\section*{Ground state as a linear program and the bound on the number of phases}

\subsection*{Premises and conventions}

A closed system contains $C$ chemical elements, called components, and is held at fixed temperature $T$ and pressure $P$. Amounts are counted in atoms. The atoms can distribute themselves over a finite list of candidate phases $k=1,\dots,N$, and each phase has a fixed composition. Let $a_{ik}$ be the fraction of the atoms of phase $k$ that belong to element $i$. The column $a_k=(a_{1k},\dots,a_{Ck})$ then obeys
\begin{equation}
a_{ik}\ge 0,\qquad \sum_{i=1}^{C}a_{ik}=1 .
\label{eq:norm}
\end{equation}
The columns form the $C\times N$ matrix $A$. The overall composition $x=(x_1,\dots,x_C)$ is normalised in the same way.

The symbol $E_k$ denotes the Gibbs energy per atom of phase $k$ at the given $T$ and $P$. Since $G=U-TS+PV$, it is the internal energy per atom when $T=0$ and $P=0$. The energy of a mixture is taken as the sum of the energies of its phases, without terms for interfaces or for strain between them.

A state of the system is given by the numbers $f_k$, the fractions of all atoms that reside in phase $k$. These fractions cannot be negative, and each element is conserved:
\begin{equation}
\sum_{k=1}^{N}f_k a_k=x,\qquad f_k\ge 0 .
\label{eq:feas}
\end{equation}
Adding the $C$ rows of the first condition and using (\ref{eq:norm}) gives
\begin{equation}
\sum_{k=1}^{N}f_k=1 .
\label{eq:sumf}
\end{equation}
The normalisation is thus contained in (\ref{eq:feas}) when all $C$ fractions are written. If a composition is described by $C-1$ independent fractions, the row left out no longer supplies it, and (\ref{eq:sumf}) has to be imposed as a separate constraint.

\subsection*{The linear program}

At fixed $T$ and $P$ a closed system in equilibrium has the lowest Gibbs energy among the states open to it. With the additive energy, its equilibrium energy per atom is
\begin{equation}
e(x)=\min_f\Big\{\sum_k f_kE_k:\ \sum_k f_ka_k=x,\ f_k\ge0\Big\}.
\label{eq:lp}
\end{equation}
Both the objective and the constraints are linear in $f$, so this is a linear program.

A state exists if and only if $x$ lies in the set $K$ of all convex combinations of the columns $a_k$, by (\ref{eq:feas}) and (\ref{eq:sumf}). For $x\in K$ the set of allowed $f$ is closed, and it is bounded because $0\le f_k\le1$. A continuous function attains its minimum on a nonempty closed and bounded set, so the minimum in (\ref{eq:lp}) exists.

The zero of energy can be chosen separately for each element. Replacing $E_k$ by $E_k-\sum_i\epsilon_i a_{ik}$ changes the objective by
\begin{equation}
-\sum_k f_k\sum_i\epsilon_i a_{ik}=-\sum_i\epsilon_i x_i ,
\label{eq:shift}
\end{equation}
which is the same for every allowed $f$. The minimising states are unchanged, and formation energies may be used for $E_k$.

\subsection*{Equality with the lower convex envelope}

The lower convex envelope of the points $(a_k,E_k)$ is the greatest convex function $g$ on $K$ that satisfies $g(a_k)\le E_k$ for every $k$. Three steps show that $e$ is this function.

\paragraph{Step 1: $e$ is convex.} Let $x'$ and $x''$ lie in $K$, with minimising states $f'$ and $f''$, and let $0\le\lambda\le1$. The state $f=\lambda f'+(1-\lambda)f''$ has no negative entry, and its composition is $\lambda x'+(1-\lambda)x''$. It is therefore allowed at that composition, and the minimum there cannot exceed its energy:
\begin{equation}
e\big(\lambda x'+(1-\lambda)x''\big)\le\lambda e(x')+(1-\lambda)e(x'') .
\label{eq:convex}
\end{equation}

\paragraph{Step 2: $e$ lies at or below every point.} At $x=a_k$ the state with all atoms in phase $k$ is allowed and has energy $E_k$. Hence $e(a_k)\le E_k$.

\paragraph{Step 3: no other such function lies higher.} Let $g$ be convex on $K$ with $g(a_k)\le E_k$ for all $k$. For any allowed $f$, Jensen's inequality with the weights $f_k$, which are nonnegative and add up to 1, gives
\begin{equation}
g(x)=g\Big(\sum_k f_ka_k\Big)\le\sum_k f_k\,g(a_k)\le\sum_k f_kE_k .
\label{eq:jensen}
\end{equation}
The left side does not depend on $f$. Taking the minimum of the right side over $f$ yields $g(x)\le e(x)$.

By steps 1 and 2 the function $e$ belongs to the class that defines the envelope, and by step 3 it is the greatest member. The equilibrium energy is the lower convex envelope.

The same function is the lower boundary of the convex hull of the points. A point $(x,y)$ belongs to the hull when weights $f_k\ge0$ with sum 1 exist such that $x=\sum_kf_ka_k$ and $y=\sum_kf_kE_k$. The lowest such $y$ at given $x$ is (\ref{eq:lp}).

\subsection*{The bound on the number of phases}

A phase is called present in a state if $f_k>0$. An allowed state is called basic if the columns $a_k$ of its present phases are linearly independent. A set of independent columns of $A$ has at most $\mathrm{rank}\,A$ members, and $A$ has $C$ rows. A basic state therefore contains at most
\begin{equation}
\mathrm{rank}\,A\le C
\label{eq:bound}
\end{equation}
phases. It remains to show that some minimising state is basic.

Among all minimising states, let $f$ be one with the smallest number of present phases, and let $S$ be the set of these phases. Suppose that their columns are linearly dependent. Then there are numbers $d_k$, not all zero and with $d_k=0$ outside $S$, such that
\begin{equation}
\sum_k d_ka_k=0 .
\label{eq:null}
\end{equation}
Such a $d$ is a balanced reaction among the present phases: it moves atoms between them and conserves every element. Adding the rows of (\ref{eq:null}) and using (\ref{eq:norm}) gives $\sum_kd_k=0$, so $d$ has at least one positive and one negative entry.

The states $f+td$ satisfy the conservation conditions for every real $t$. They have no negative entry as long as $|t|\le\tau$, where $\tau$ is the smallest of the ratios $f_k/|d_k|$ over the entries with $d_k\neq0$. This $\tau$ is positive because $f_k>0$ on $S$. The energy along the line is
\begin{equation}
\sum_k(f_k+td_k)E_k=e(x)+t\sum_kd_kE_k .
\label{eq:line}
\end{equation}
If the last sum were nonzero, one sign of $t$ would lower the energy below its minimum. Hence
\begin{equation}
\sum_kd_kE_k=0 ,
\label{eq:zero}
\end{equation}
and all allowed states on the line are minimising. Now let $t$ grow from zero to
\begin{equation}
t^\ast=\min_{d_k<0}\frac{f_k}{-d_k} .
\label{eq:tstar}
\end{equation}
At $t^\ast$ no entry is negative, at least one present phase has vanished, and no new phase has appeared. This state is minimising and has fewer phases than $f$, which contradicts the choice of $f$. The columns in $S$ are therefore independent, and $f$ is basic.

This is the argument of Carath\'eodory's theorem with one addition. The points $(a_k,E_k)$ lie in a space of $C-1$ independent fractions and one energy, so Carath\'eodory's theorem alone represents a point of their hull by at most $C+1$ of them. Condition (\ref{eq:zero}), which holds on the lower boundary, reduces the number to $C$.

\subsection*{Minimising states that are not basic}

The bound holds for basic minimising states, and other minimising states can contain more phases. With $C=1$ and two polymorphs of equal Gibbs energy, every division of the atoms between the two is minimising, while each basic state contains one polymorph.

A condition on the energies excludes such cases. Suppose a minimising state contains phases with dependent columns. Choose a dependent subset of them from which no phase can be removed without making the rest independent. Its reaction $d$ is unique up to a factor, since two reactions that are not proportional could be combined to eliminate a phase. By the argument that led to (\ref{eq:zero}), the energy of this reaction vanishes. If none of the reactions with such a minimal set of phases has zero energy, every minimising state is basic and contains at most $C$ phases.

\subsection*{Chemical potentials and the phase rule}

Let $\mu=(\mu_1,\dots,\mu_C)$ be any set of numbers with
\begin{equation}
r_k=E_k-\mu\cdot a_k\ge0\quad\mbox{for all }k .
\label{eq:dual}
\end{equation}
Multiplying by $f_k$, summing, and using (\ref{eq:feas}) gives for every allowed state
\begin{equation}
\sum_kf_kE_k=\mu\cdot x+\sum_kf_kr_k .
\label{eq:excess}
\end{equation}
The last sum cannot be negative, so $\mu\cdot x$ is a lower bound on the energy. A state whose present phases all have $r_k=0$ reaches the bound and is minimising. This gives a finite test of stability: one $\mu$ and $N$ inequalities.

The strong duality theorem of linear programming states that a linear program with a finite minimum has a $\mu$ obeying (\ref{eq:dual}) with $\mu\cdot x=e(x)$. For this $\mu$ the last sum in (\ref{eq:excess}) vanishes in every minimising state, so
\begin{equation}
\mu\cdot a_k=E_k\quad\mbox{for every present phase }k .
\label{eq:equil}
\end{equation}
These are the conditions of phase equilibrium, and $\mu_i$ is the chemical potential of element $i$ per atom.

Let a basic minimising state contain $\phi$ phases. Equation (\ref{eq:equil}) is then a set of $\phi$ independent linear equations for $C$ unknowns, and its solutions have
\begin{equation}
F=C-\phi
\label{eq:rule}
\end{equation}
free directions. This is Gibbs' phase rule, $F=C-\phi+2$, with two degrees of freedom removed by fixing $T$ and $P$. The inequalities (\ref{eq:dual}) of the absent phases limit how far $\mu$ can move along these directions.

\subsection*{Compositions on a join}

For the elements Mg, Si and O in this order, a mixture of MgO and SiO$_2$ units has one O atom for each Mg atom and two for each Si atom. The join is the set of compositions with
\begin{equation}
h\cdot x=0,\qquad h=(-1,-2,1) .
\label{eq:join}
\end{equation}
Taking the product of $h$ with (\ref{eq:feas}) gives
\begin{equation}
\sum_kf_k\,(h\cdot a_k)=h\cdot x .
\label{eq:side}
\end{equation}
For $x$ on the join the right side is zero. Then either all present phases lie on the join, or at least one lies on each side of it. In the first case all present columns are orthogonal to $h$. They lie in a space of dimension 2, and a basic state contains at most two phases although $C=3$. In the second case the bound remains three. Whether the join behaves as a system of two components is thus decided by the energies of all phases, including those off the join.

\subsection*{Numerical illustration: a Mg--Si--O layer on silicon}

Consider a model of an oxide layer on silicon with the eight candidate phases of the table. Their formation energies $G_k$ per formula unit, relative to the elemental phases at the same $T$ and $P$, are assumed values. The results below belong to this model. The energy per atom $E_k$ is $G_k$ divided by the number of atoms in the formula unit.

\begin{center}
\begin{tabular}{lcc}
\hline
phase & $G_k$ (eV per formula unit) & $r_k$ (eV per atom)\\
\hline
Mg & 0 & 1.55\\
Si & 0 & 0\\
O & 0 & 4.75\\
Mg$_2$Si & $-0.6$ & 0.833\\
MgO & $-6.0$ & 0.150\\
SiO$_2$ & $-9.4$ & 0.0333\\
MgSiO$_3$ & $-15.8$ & 0\\
Mg$_2$SiO$_4$ & $-22.1$ & 0\\
\hline
\end{tabular}
\end{center}

The layer contains $q=3$ units of MgO and $p=2$ units of SiO$_2$, and $w=8$ Si atoms of the substrate take part in the equilibrium. The total is $n=2q+3p+w$, or 20 atoms. The overall composition is
\begin{equation}
x=\frac{(q,\;p+w,\;q+2p)}{n}=(0.150,\;0.500,\;0.350) ,
\label{eq:x}
\end{equation}
and $h\cdot x=-2w/n$ shows that it lies off the join.

\paragraph{Trial state.} Let the state consist of $u$ units of Mg$_2$SiO$_4$, $v$ units of MgSiO$_3$ and $s$ atoms of Si. Conservation of Mg, Si and O requires
\begin{equation}
2u+v=q,\qquad u+v+s=p+w,\qquad 4u+3v=q+2p .
\label{eq:balance}
\end{equation}
Subtracting twice the first equation from the third gives $v=2p-q$. The first then gives $u=q-p$, and the second gives $s=w$. Here $u=v=1$ and $s=8$, so the state is allowed. Its atom fractions are
\begin{equation}
f_{\mathrm{Mg_2SiO_4}}=\frac{7u}{n}=0.350,\quad
f_{\mathrm{MgSiO_3}}=\frac{5v}{n}=0.250,\quad
f_{\mathrm{Si}}=\frac{s}{n}=0.400 .
\label{eq:f}
\end{equation}

\paragraph{Chemical potentials.} Condition (\ref{eq:equil}) for the three phases reads
\begin{equation}
2\mu_{\mathrm{Mg}}+\mu_{\mathrm{Si}}+4\mu_{\mathrm O}=G_{\mathrm{Mg_2SiO_4}},\quad
\mu_{\mathrm{Mg}}+\mu_{\mathrm{Si}}+3\mu_{\mathrm O}=G_{\mathrm{MgSiO_3}},\quad
\mu_{\mathrm{Si}}=0 .
\label{eq:mueq}
\end{equation}
Twice the second equation minus the first gives $\mu_{\mathrm O}$, and the first minus the second gives $\mu_{\mathrm{Mg}}$:
\begin{equation}
\mu_{\mathrm O}=G_{\mathrm{MgSiO_3}}-\frac{1}{2}G_{\mathrm{Mg_2SiO_4}},\qquad
\mu_{\mathrm{Mg}}=G_{\mathrm{Mg_2SiO_4}}-G_{\mathrm{MgSiO_3}}-\mu_{\mathrm O} .
\label{eq:mu}
\end{equation}
The values are $\mu_{\mathrm O}=-4.75$ eV and $\mu_{\mathrm{Mg}}=-1.55$ eV. The last column of the table lists the resulting $r_k$. None is negative, so by (\ref{eq:excess}) the trial state is the ground state. Every phase outside the trial state has $r_k>0$ and must be absent from any minimising state. The three remaining columns are independent, so the fractions (\ref{eq:f}) are the unique solution.

\paragraph{Energy.} The equilibrium energy is
\begin{equation}
e(x)=\frac{uG_{\mathrm{Mg_2SiO_4}}+vG_{\mathrm{MgSiO_3}}}{n}=-1.895\ \mathrm{eV\ per\ atom}.
\label{eq:e}
\end{equation}
The unreacted mixture of MgO, SiO$_2$ and Si has the energy $(qG_{\mathrm{MgO}}+pG_{\mathrm{SiO_2}})/n=-1.840$ eV per atom. It lies above the hull by 0.0550 eV per atom, which equals $(2q\,r_{\mathrm{MgO}}+3p\,r_{\mathrm{SiO_2}})/n$ in accordance with (\ref{eq:excess}).

\paragraph{On the join.} Without the substrate atoms, $w=0$ and the composition lies on the join. The balance (\ref{eq:balance}) gives $u=v=1$ and $s=0$. The same $\mu$ proves that this state is minimising, with fractions 0.583 of Mg$_2$SiO$_4$ and 0.417 of MgSiO$_3$ and an energy of $-3.158$ eV per atom. Two phases are present, and (\ref{eq:rule}) leaves one free direction. Both columns are orthogonal to $h$, so this direction is $\mu+\sigma h$ with a real $\sigma$. The inequality for Si requires $-2\sigma\le0$, and the one for O requires $\mu_{\mathrm O}+\sigma\le0$. For $\sigma\ge0$ the potentials of Mg and Si do not rise, so the inequalities for Mg and Mg$_2$Si remain satisfied, while those for the phases on the join do not change. The chemical potential of oxygen can therefore take any value from $-4.75$ eV to 0. Adding silicon as a third phase fixes it at the lower end of this range, and the number of phases reaches the bound $C=3$.

The fraction $\xi$ of the atoms that belong to SiO$_2$ units runs along the join from MgO to SiO$_2$ in the figure, which shows the equilibrium energy and that of the unreacted oxides for $w=0$ and the formation energies of the table. The equilibrium energy is a chain of straight segments with kinks at Mg$_2$SiO$_4$ and MgSiO$_3$, and each segment is a mixture of the two phases at its ends. The layer, at $\xi=0.500$, lies on the segment between the two silicates.

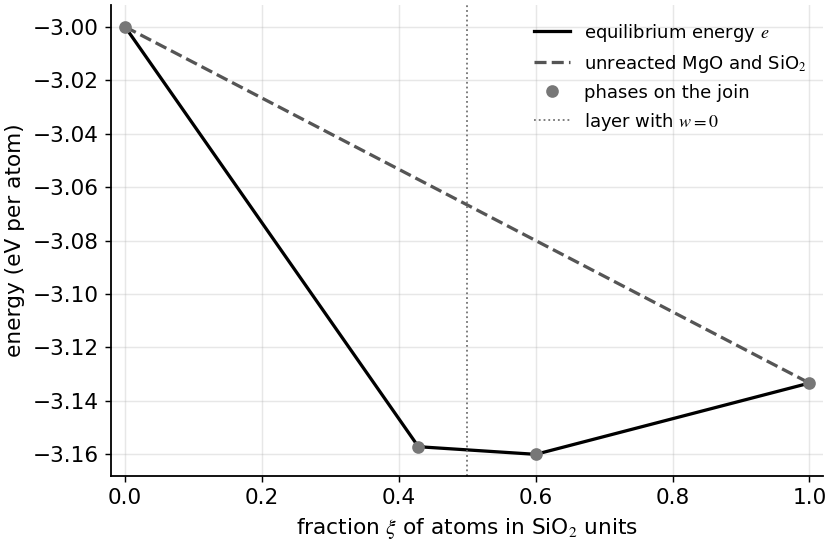

